A symmetric capacitive reactor without floating drops, driven by a zero-mean waveform of N harmonics with peak-to-peak voltage V_pp, develops a dc self-bias V_b that obeys

|V_b|/V_pp ≤ (N − 1)/(2(N + 1)).

Cosines of orders k = 1, …, N, with amplitudes proportional to N + 1 − k and with their maxima or their minima aligned, attain this bound. Both statements hold under premises P1 to P5 below.

1. Premises and conventions

I consider two electrodes with a plasma between them. Electrode 1 carries the wafer, which I treat as a conducting part of it, and is connected to the generator through a blocking capacitor. Electrode 2 is grounded and defines zero potential. I use SI units and write e for the elementary charge. The phase is θ = ωt, where ω is the fundamental angular frequency, and ⟨…⟩ denotes the mean over one period, 0 ≤ θ < 2π.

The generator voltage is

V(θ) = Σ a_k cos(kθ + φ_k), summed over k = 1, …, N.   (1)

The real amplitudes a_k and the phases φ_k are arbitrary, except that the amplitudes do not all vanish. In section 6 I drop the requirement that the N orders be consecutive.

I call H = max V the height of the waveform and D = −min V its depth, so that V_pp = H + D. Since V is continuous, has zero mean and is not identically zero, it takes both signs. Hence H > 0 and D > 0.

P1. The discharge is in a periodic steady state, and the blocking capacitor is so large that I take its voltage as constant over a period. Electrode 1 is then at the potential V(θ) + V_b. Because ⟨V⟩ = 0, the self-bias V_b is the mean potential of that electrode.

P2. The plasma bulk is an equipotential at Φ(θ), so the applied voltage falls across the two sheaths. I count each sheath drop from the electrode up to the plasma: U₁ = Φ − (V + V_b) and U₂ = Φ.

P3. The reactor is symmetric in the sense that both sheaths follow the same instantaneous charge–voltage law, U₁ = f(Q₁) and U₂ = f(Q₂). Here Q₁ ≥ 0 and Q₂ ≥ 0 are the net positive charges in the sheaths, and f is continuous and strictly increasing, with f(0) = 0.

P4. The total sheath charge Q_t = Q₁ + Q₂ is constant over a period. The drive moves charge from one sheath to the other, and I neglect the modulation of the sum by particle losses within the period.

P5. The floating drops are zero: each sheath collapses to zero charge and zero voltage at least once per period. This is the form in which the model lets each electrode collect the electrons that balance its ion current, as the blocking capacitor requires.

2. The self-bias follows from the two extremes

Subtracting the two definitions in P2 removes the plasma potential:

V(θ) + V_b = U₂ − U₁.   (2)

The mean of this equation is

V_b = ⟨U₂⟩ − ⟨U₁⟩.   (3)

A positive self-bias therefore means that the wafer sheath has the smaller mean drop. With P3 and P4, equation (2) becomes

V(θ) + V_b = f(Q_t − Q₁) − f(Q₁).   (4)

As Q₁ grows, the first term on the right falls and the subtracted term rises, so the right side is a strictly decreasing function of Q₁. By P5, Q₁ reaches 0 when sheath 1 collapses and Q_t when sheath 2 collapses, and by P3 and P4 it cannot leave this interval. The maximum of V thus coincides with Q₁ = 0 and the minimum with Q₁ = Q_t. Writing U_m = f(Q_t) for the peak drop, which is the same in both sheaths, I evaluate (4) at these two instants:

H + V_b = U_m,   −D + V_b = −U_m.   (5)

The sum and the difference of these equations give

V_b = (D − H)/2,   U_m = V_pp/2.   (6)

The function f has dropped out, and so has the frequency. At fixed V_pp the shape of the waveform changes the self-bias and leaves the peak sheath drop unchanged. Substituting D = V_pp − H, I obtain

V_b/V_pp = 1/2 − H/V_pp.   (7)

Bounding the self-bias is therefore the same as bounding the share of the peak-to-peak voltage that lies above zero.

3. The bound

I sample the waveform at N + 1 equally spaced phases θ₀ + jΔ, where Δ = 2π/(N + 1), j = 0, …, N, and θ₀ is arbitrary. The contribution of harmonic k to the sum of the samples is the real part of

a_k exp(i(kθ₀ + φ_k)) (1 + z + z² + … + z^N),   with z = exp(ikΔ).

For 1 ≤ k ≤ N the angle kΔ lies strictly between 0 and 2π, so z ≠ 1, whereas z^(N+1) = exp(2πik) = 1. The geometric sum equals (1 − z^(N+1))/(1 − z) and vanishes. This holds for each harmonic separately, so

V(θ₀) + V(θ₀ + Δ) + … + V(θ₀ + NΔ) = 0   (8)

for every θ₀ and every choice of amplitudes and phases.

Now I put θ₀ at a maximum of V. The first sample is H, and each of the other N samples is at least −D, so (8) gives 0 ≥ H − ND. Next I put θ₀ at a minimum. The first sample is −D, and each of the others is at most H, so 0 ≤ −D + NH. Together,

H ≤ ND,   D ≤ NH.   (9)

Adding NH to both sides of the first inequality gives (N + 1)H ≤ NV_pp. Adding H to both sides of the second gives V_pp ≤ (N + 1)H. Hence

1/(N + 1) ≤ H/V_pp ≤ N/(N + 1).   (10)

Inserted in (7), the lower end gives V_b/V_pp ≤ 1/2 − 1/(N + 1). The upper end gives V_b/V_pp ≥ 1/2 − N/(N + 1), which is the same number with the opposite sign. The result is

|V_b|/V_pp ≤ 1/2 − 1/(N + 1) = (N − 1)/(2(N + 1)).   (11)

For N = 1 the bound is zero, so a single sinusoid produces no self-bias in this reactor. Going from N to N + 1 harmonics raises the bound by 1/((N + 1)(N + 2)), and the limit for large N is 1/2. Solved for N, (11) says that a bias fraction β = |V_b|/V_pp below 1/2 requires N ≥ (1 + 2β)/(1 − 2β).

4. A waveform that attains the bound

Equality in H ≤ ND requires one sample in (8) to sit at the maximum and the other N at the minimum. I therefore look for a non-negative function of degree N that vanishes at Δ, 2Δ, …, NΔ. The squared modulus of a geometric sum has these properties, and I normalise it as the Fejér kernel,

F(θ) = |1 + exp(iθ) + … + exp(iNθ)|²/(N + 1).   (12)

Multiplying out gives the terms exp(i(n − n′)θ), with n and n′ each running from 0 to N. The difference n − n′ = 0 occurs N + 1 times, and each of the differences +k and −k occurs N + 1 − k times. Pairing +k with −k, I find

F(θ) = 1 + (2/(N + 1)) Σ (N + 1 − k) cos kθ,   (13)

summed over k = 1, …, N. Thus ⟨F⟩ = 1, and F − 1 is a waveform of type (1). Summing the geometric series in (12) instead gives

F(θ) = sin²((N + 1)θ/2)/((N + 1) sin²(θ/2)),   (14)

with the value at θ = 0 understood as the limit.

The extremes can now be read off. By (12), F is non-negative, and by (14) it vanishes at θ = jΔ for j = 1, …, N, so its minimum is 0. The sum in (12) has N + 1 terms of unit modulus, so the triangle inequality gives F ≤ N + 1, with equality at θ = 0. The function F − 1 therefore runs from −1 to N. Scaling it to the prescribed peak-to-peak voltage, I define

V₊(θ) = V_pp (F(θ) − 1)/(N + 1) = (2V_pp/(N + 1)²) Σ (N + 1 − k) cos kθ,

V₋(θ) = −V₊(θ).   (15)

The peak waveform V₊ has H = NV_pp/(N + 1) and D = V_pp/(N + 1). The valley waveform V₋ has these two values exchanged. Equation (6) then gives

V_b = −V_pp (N − 1)/(2(N + 1)) for V₊,

V_b = +V_pp (N − 1)/(2(N + 1)) for V₋.   (16)

Both signs of the bound are attained, with amplitudes proportional to N + 1 − k.

5. The optimum is unique up to sign and a time shift

Suppose that a waveform of type (1) has H = ND, and shift the time origin so that a maximum lies at θ = 0. By (8), the other N samples add up to −ND. None of them is below −D, so each equals −D. They are minima of a smooth function, so the derivative of V vanishes there as well.

The function D(F − 1) has the same value ND at θ = 0, and the same value −D and zero slope at Δ, …, NΔ. The difference W = V − D(F − 1) consequently has a zero at θ = 0 and zeros of at least second order at N further phases. That makes at least 2N + 1 zeros in one period, counted with multiplicity.

On the other hand, exp(iNθ)W is a polynomial of degree at most 2N in the variable exp(iθ). Distinct phases within a period give distinct values of this variable, and its derivative with respect to θ is nowhere zero, so the multiplicities carry over. A polynomial with more zeros than its degree vanishes identically. Hence W = 0 and V = V₊.

The same argument applied to −V shows that D = NH forces V = V₋. Among the waveforms (1), equality in (11) holds for V₊, V₋ and their time shifts, and for no others.

6. Harmonics that are not consecutive

Now let V consist of any N positive integer orders k₁ < k₂ < … < k_N. Section 2 made no use of the orders, so (7) still holds. The sampling identity (8) needed orders that are not multiples of N + 1, so I prove (9) afresh.

I put a maximum of V at θ = 0 and define P = V + D. Then 0 ≤ P ≤ V_pp, with P(0) = V_pp and ⟨P⟩ = D. In the Fourier series P = Σ p_m exp(imθ), the coefficient p₀ equals D, the coefficients add up to V_pp, and p_m vanishes unless m is zero or |m| is one of the N orders.

For a positive integer L, I sort the integers 1, …, L into N + 1 classes, taking them in ascending order. Each integer n goes into a class that contains none of n − k₁, …, n − k_N. At most N classes are excluded, so one is available at every step. No two members of a class then differ by one of the orders. The largest class, Λ, has ℓ ≥ L/(N + 1) members.

I form two sums of exponentials:

G(θ) = Σ exp(inθ) over n in Λ,

B(θ) = Σ exp(inθ) over n = 1 − k_N, …, L + k_N.

With an asterisk for the complex conjugate, they satisfy

⟨P|G|²⟩ = ℓD,   ⟨P G B*⟩ = ℓV_pp,   ⟨P|B|²⟩ ≤ (L + 2k_N)V_pp.   (17)

The first mean is the sum of p_m over all pairs n, n′ in Λ, with m = n′ − n. By the construction of Λ, the terms with n ≠ n′ vanish, which leaves ℓ times p₀. In the second mean n′ runs over the range of B, so for each n in Λ the difference m covers every integer from −k_N to k_N. Each n therefore contributes the sum of all coefficients, V_pp. The third relation follows from P ≤ V_pp and from ⟨|B|²⟩ = L + 2k_N, the number of terms in B.

Because P is non-negative, it can serve as the weight in the Cauchy–Schwarz inequality:

|⟨P G B*⟩|² ≤ ⟨P|G|²⟩ ⟨P|B|²⟩.

Inserting (17) and dividing by ℓ²V_pp gives

V_pp ≤ D(L + 2k_N)/ℓ ≤ (N + 1)D(1 + 2k_N/L).   (18)

This holds for every L, so I let L tend to infinity and obtain V_pp ≤ (N + 1)D, which is H ≤ ND. Applying the argument to −V gives D ≤ NH. Inequalities (9) to (11) thus hold for any N harmonics, and no other choice of N orders gives a larger bias fraction than the consecutive orders in (15).

7. Mean sheath drops

Equation (3) fixes the difference of the mean drops. To find each of them I need a definite law f, and I add a premise.

P6. Each sheath is a planar, electron-free layer of area A containing singly charged ions of uniform, constant density n_i, with zero field at its plasma edge.

By Gauss's law the field at a distance x from that edge has magnitude e n_i x/ε₀. Integrating across a sheath of thickness s gives U = e n_i s²/(2ε₀). Since Q = e n_i A s, the law is f(Q) = Q²/(2ε₀ e n_i A²).

With q = Q₁/Q_t, the two drops are U₁ = U_m q² and U₂ = U_m(1 − q)². Equation (4) becomes linear in q:

V + V_b = U_m((1 − q)² − q²) = U_m(1 − 2q).

Using U_m = V_pp/2 and V_b = V_pp/2 − H from (6) and (7), I find q = (H − V)/V_pp and 1 − q = (D + V)/V_pp. Therefore

U₁ = (H − V)²/(2V_pp),   U₂ = (D + V)²/(2V_pp).   (19)

The cross terms average to zero because ⟨V⟩ = 0, which leaves

⟨U₁⟩ = (H² + ⟨V²⟩)/(2V_pp),   ⟨U₂⟩ = (D² + ⟨V²⟩)/(2V_pp).   (20)

Their difference is (D² − H²)/(2V_pp) = (D − H)/2, in agreement with (3) and (6).

For the valley waveform, H − V₋ = V_pp F/(N + 1), so (19) gives ⟨U₁⟩ = V_pp⟨F²⟩/(2(N + 1)²). The cosines in (13) are orthogonal and each has mean square 1/2. With 1² + 2² + … + N² = N(N + 1)(2N + 1)/6, this gives

⟨F²⟩ = 1 + N(2N + 1)/(3(N + 1)) = (2N² + 4N + 3)/(3(N + 1)).

The mean drop at the wafer under the valley waveform is then

⟨U₁⟩ = V_pp (2N² + 4N + 3)/(6(N + 1)³).   (21)

For N = 1 this is the value for a sinusoid, 3V_pp/16. Reversing the sign of the waveform exchanges H with D and hence, by (19), exchanges the two sheaths.

To turn a drop into an ion energy I add a last premise.

P7. A singly charged test ion starts from rest in the plasma, crosses the sheath without collisions and responds to the period-averaged field.

That field is the negative gradient of the averaged potential, so the ion reaches the wafer with the energy E = e⟨U₁⟩.

8. Five harmonics for a low-damage germanium etch

I take a model reactor obeying P1 to P7, with a germanium wafer on electrode 1, N = 5 and V_pp = 200 V. As the criterion for low damage I use an assumed ceiling of 20 eV on the ion energy. No measured property of germanium enters, and the energies and limits below are the model's.

For N = 5 the bound (11) is 1/3. To give the wafer the smaller mean drop I choose the valley waveform V₋. By (15) its amplitudes stand in the ratio 5 : 4 : 3 : 2 : 1, and each cosine enters with a minus sign:

a₁ = 55.6 V, a₂ = 44.4 V, a₃ = 33.3 V, a₄ = 22.2 V, a₅ = 11.1 V, with all φ_k = π.

The generator voltage rises to H = 33.3 V and falls to −D = −166.7 V. Equation (6) gives V_b = +66.7 V, the largest self-bias that five harmonics can produce at this V_pp. From (21), the mean drop at the wafer is 11.3 V, and from (3) the mean drop at the grounded electrode is 77.9 V.

The ions reach the wafer with 11.3 eV, below the ceiling. At the same V_pp, a sinusoid gives 37.5 eV and the peak waveform V₊ gives 77.9 eV, both above it. The peak drop is U_m = 100 V in all three cases. Since eU_m exceeds the ceiling, meeting the criterion rests on the averaging in P7.

The plot below shows the ion energy for the peak and valley waveforms against N at V_pp = 200 V, with the formulas drawn as continuous curves although only whole N have meaning. Both curves start from the sinusoid's 37.5 eV at N = 1 and then separate by e|V_b|, the largest bias that (11) allows, expressed as an energy. The peak waveform stays above the ceiling of 20 eV for every N, whereas the valley waveform lies below it from three harmonics on.

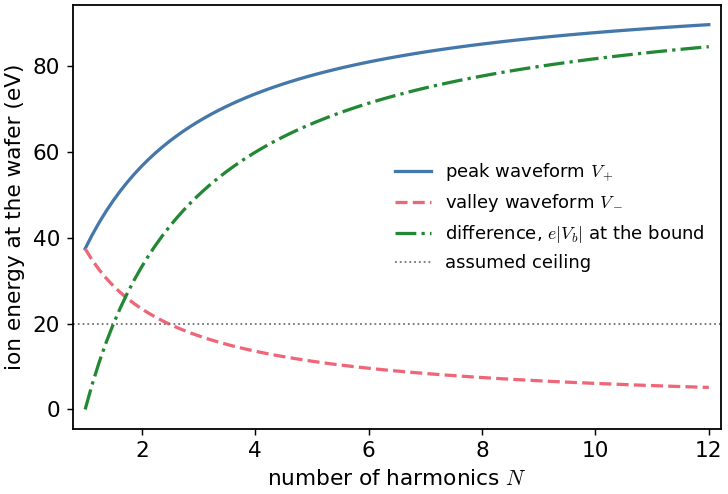

Finally, (21) is proportional to V_pp, so the ceiling sets a largest allowed drive. For a sinusoid this is V_pp = 107 V. For the five-harmonic valley waveform it is V_pp = 355 V, larger by a factor of 3.33 at the same ion energy.